**1. What is claimed, and under which premises**

A half-space $z\ge 0$ has constant thermal conductivity $k$ and constant diffusivity $\alpha=k/(\rho c)$, where $\rho c$ is the heat capacity per volume. It starts at a uniform temperature, and $\theta$ is the rise above it. From $t=0$ on, heat enters through the surface strip $|x|<w/2$, which is unbounded along $y$. The flux is uniform and equals $p/w$, so $p$ is the heating power per unit length. The rest of the surface is adiabatic. The claim is that the rise at the centre line of the strip obeys, for $t\gg w^2/\alpha$,

$$\theta(0,t)\simeq\frac{p}{2\pi k}\left[\ln\frac{16\alpha t}{w^2}+2-\gamma\right].$$

Here $\gamma$ is Euler's constant, 0.5772. Comments 2 to 5 derive this formula. Comments 8 and 9 replace the unbounded strip and the half-space by a finite heated length and a plate.

**2. Why the prefactor has $2\pi$ and not $4\pi$**

Let a heat $Q'$ per unit length be released at one instant along the surface line $x=z=0$. After a time $s$ the rise is

$$g(r,s)=\frac{Q'}{2\pi k s}\,e^{-r^2/4\alpha s},\qquad r^2=x^2+z^2 .$$

Three checks establish this.

- Differentiation gives $\partial g/\partial s=\alpha(\partial_x^2+\partial_z^2)g$, so $g$ satisfies the heat equation.
- The derivative $\partial g/\partial z=-(z/2\alpha s)\,g$ vanishes at $z=0$, so no heat crosses the surface.
- The heat content is an integral over half-circles of length $\pi r$:

$$\rho c\int_0^\infty g\,\pi r\,dr=\frac{k}{\alpha}\,\frac{Q'}{2\pi k s}\,\pi\,(2\alpha s)=Q'.$$

As $s\to0$ the Gaussian contracts onto the line, which is the required initial state. In an unbounded solid the last integral would run over full circles, and the prefactor would be half as large. The surface therefore turns $4\pi$ into $2\pi$.

**3. Where the logarithm comes from**

The heat equation is linear, so the contributions of all strip elements and all release times add. An element $dx'$ releases $(p/w)\,dx'\,ds$ during $ds$. With $s$ as the age of the heat at the time of observation,

$$\theta(0,t)=\frac{p}{2\pi k}\,\frac1w\int_{-w/2}^{w/2}dx'\int_0^t\frac{ds}{s}\,e^{-x'^2/4\alpha s}.$$

The integrand is non-negative, so the order of integration is free (Tonelli's theorem). For ages $s\gg w^2/\alpha$ the exponential is close to 1 across the whole strip, and the integrand becomes $1/s$. Heat of age $s$ has spread over a cross-section proportional to $s$, and equal ratios of age then contribute equal amounts. That is the logarithm.

For the constant beside it, substitute $\eta=x'^2/4\alpha s$ at fixed $x'\neq0$. Then $ds/s=-d\eta/\eta$, and the inner integral is

$$\int_{x'^2/4\alpha t}^{\infty}\frac{e^{-\eta}}{\eta}\,d\eta=E_1\!\left(\frac{x'^2}{4\alpha t}\right).$$

**4. Where $\gamma$ comes from**

Integration by parts gives

$$E_1(\zeta)+\ln\zeta=(1-e^{-\zeta})\ln\zeta+\int_\zeta^\infty e^{-\eta}\ln\eta\,d\eta .$$

As $\zeta\to0$ the first term on the right vanishes, and the integral tends to $\Gamma'(1)=-\gamma$. Furthermore,

$$\frac{d}{d\zeta}\left[E_1(\zeta)+\ln\zeta\right]=\frac{1-e^{-\zeta}}{\zeta}.$$

Integrating from zero yields, for every $\zeta>0$,

$$E_1(\zeta)=-\gamma-\ln\zeta+\mathrm{Ein}(\zeta),\qquad \mathrm{Ein}(\zeta)=\int_0^\zeta\frac{1-e^{-\eta}}{\eta}\,d\eta .$$

Since $0<1-e^{-\eta}<\eta$ for $\eta>0$, the last term obeys $0<\mathrm{Ein}(\zeta)<\zeta$.

**5. Where the 16 and the 2 come from, and what "late" means**

A line source of zero width would have an infinite rise at its own position, because $E_1(\zeta)$ diverges as $\zeta\to0$. The divergence is logarithmic and hence integrable, so a strip of finite width has a finite rise. Set

$$y=\frac{x'}{\sqrt{4\alpha t}},\qquad u=\frac{w}{4\sqrt{\alpha t}} .$$

By symmetry the average over the strip is an average over $0<y<u$:

$$\theta(0,t)=\frac{p}{2\pi k}F(u),\qquad F(u)=\frac1u\int_0^u E_1(y^2)\,dy .$$

Insert the decomposition of comment 4. The logarithmic part gives

$$\frac1u\int_0^u(-2\ln y)\,dy=-2\ln u+2 ,$$

and therefore

$$F(u)=-\ln u^2+2-\gamma+R(u),\qquad R(u)=\frac1u\int_0^u\mathrm{Ein}(y^2)\,dy .$$

Because $u^2=w^2/16\alpha t$, the first term is $\ln(16\alpha t/w^2)$. The 16 is the product of the 4 in the Gaussian and the 4 from the half-width squared. The 2 is the price of averaging a logarithm down to its singular point.

The bound on $\mathrm{Ein}$ gives a bound on the remainder:

$$0<R(u)<\frac1u\int_0^u y^2\,dy=\frac{u^2}{3}=\frac{w^2}{48\,\alpha t}.$$

The remainder vanishes as $t\to\infty$, which proves the claim. The logarithmic formula lies below the half-space solution, by less than $(p/2\pi k)\,w^2/(48\alpha t)$.

**6. A check from the opposite end of the time axis**

Since $dE_1(y^2)/dy=-2e^{-y^2}/y$, integration by parts also gives $F$ in closed form:

$$F(u)=E_1(u^2)+\frac{\sqrt\pi}{u}\,\mathrm{erf}(u).$$

At early times $u\to\infty$, so $E_1(u^2)$ dies out exponentially and $F\to\sqrt\pi/u$. The rise becomes

$$\theta\to\frac{p}{2\pi k}\,\frac{4\sqrt{\pi\alpha t}}{w}=\frac{2}{k}\,\frac pw\sqrt{\frac{\alpha t}{\pi}} .$$

This is the one-dimensional rise of a surface under the uniform flux $p/w$. The same function thus joins square-root heating to logarithmic heating with no adjustable constant.

The joining of the two limits is plotted for the centre line of the unbounded strip on the half-space, with the rise in units of $p/2\pi k$ and the time in units of $w^2/\alpha$, so that no parameter remains to be fixed. The full solution $F$ first follows the square-root law, then falls below it and approaches the logarithmic formula from above. At $t=w^2/\alpha$ the logarithmic formula is already close to $F$.

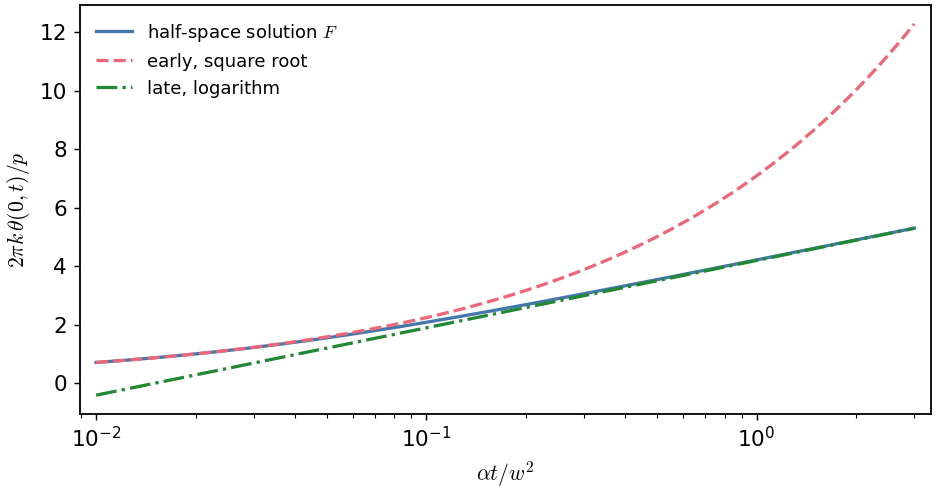

**7. The constant belongs to the centre line**

At the strip edge the distances to the sources run from 0 to $w$ instead of from 0 to $w/2$. The average of $\ln x'^2$ is then $2\ln w-2$ instead of $2\ln(w/2)-2$. The late edge rise is

$$\theta_{\rm edge}\simeq\frac{p}{2\pi k}\left[\ln\frac{4\alpha t}{w^2}+2-\gamma\right].$$

Centre and edge differ by $(p/2\pi k)\ln4$, which does not depend on time. Late heating lifts both temperatures together.

**8. When the length matters**

Now let the strip be heated over $|y|<L/2$ alone, with the surface continuing beyond its ends. An instantaneous point release spreads along $y$ with the normalised Gaussian $e^{-y^2/4\alpha s}/\sqrt{4\pi\alpha s}$. Integrated over the heated length and taken at the middle, $y=0$, it multiplies the integrand of comment 3 by

$$e_L(s)=\mathrm{erf}\!\left(\frac{L}{4\sqrt{\alpha s}}\right).$$

The missing part is $1-e_L=\mathrm{erfc}(v)$ with $v=L/(4\sqrt{\alpha s})$. It is bounded by

$$\mathrm{erfc}(v)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(v+a)^2}da\le e^{-v^2}\,\frac{2}{\sqrt\pi}\int_0^\infty e^{-a^2}da=e^{-v^2}.$$

The Gaussian in $x'$ is at most 1. The loss of temperature rise is therefore at most

$$\frac{p}{2\pi k}\int_0^t\frac{ds}{s}\,e^{-L^2/16\alpha s}=\frac{p}{2\pi k}\,E_1\!\left(\frac{L^2}{16\alpha t}\right).$$

Because $E_1(\zeta)<e^{-\zeta}/\zeta$, this loss is exponentially small while $16\alpha t\ll L^2$.

If the strip instead runs between two adiabatic end facets perpendicular to $y$, the solution for the unbounded strip already has zero flux through them. The length then causes no correction.

**9. When the back of the chip matters**

Let the solid be a plate $0\le z\le d$ whose back face is held at the initial temperature. Place image lines at $z=2nd$ for all integers $n$, each with the kernel of comment 2 and the sign $(-1)^n$. The set is even about $z=0$, so the top stays adiabatic. It is odd about $z=d$, so the rise vanishes there. At the top surface the integrand is multiplied by

$$G(s)=1+2\sum_{n=1}^\infty(-1)^n e^{-n^2d^2/\alpha s}.$$

The terms alternate and decrease in size, hence $0\le1-G\le2e^{-d^2/\alpha s}$. The loss from the back is at most $(p/2\pi k)\,2E_1(d^2/\alpha t)$.

With both a finite heated length and a cold back, the factor is $e_LG$. From

$$1-e_LG=(1-e_L)+e_L(1-G)\le(1-e_L)+(1-G)$$

the two bounds add. Writing $B=\ln(16\alpha t/w^2)+2-\gamma$, the rise at the middle of the strip satisfies

$$B-E_1\!\left(\frac{L^2}{16\alpha t}\right)-2E_1\!\left(\frac{d^2}{\alpha t}\right)<\frac{2\pi k}{p}\,\theta<B+\frac{w^2}{48\alpha t}.$$

The logarithmic window is thus $w^2\ll\alpha t$ together with $\alpha t\ll d^2$ and $16\alpha t\ll L^2$.

**10. Numerical illustration: a model ridge laser stripe on an InP-type substrate**

The model substrate has an assumed conductivity of 70 W/(m K) and an assumed diffusivity of 0.4 cm²/s. The results belong to this model and are not data for InP. The ridge is represented by a flat strip of width 3 µm, heated over a length of 1 mm. The plate is 120 µm thick, extends without bound sideways, and has its back held at the initial temperature. The heat input, without the emitted light, is 100 W/m, and the pulse has lasted 0.05 ms.

The temperature scale is $p/2\pi k=$ 0.227 K, and the bracket is $B=$ 9.60. The logarithmic formula gives a centre rise of

$\theta=$ 2.18248 K.

The bounds of comment 9 allow the plate value to lie above this by at most 2.1 × 10⁻⁵ K and below it by at most 4.2 × 10⁻⁵ K. Numerical integration over the age $s$, with the factors $e_L$ and $G$ included, gives 2.18246 K, which lies inside these bounds.

Within the logarithmic window, a tenfold longer pulse adds $(p/2\pi k)\ln10=$ 0.524 K. This increment contains neither the width of the stripe nor the diffusivity of the substrate.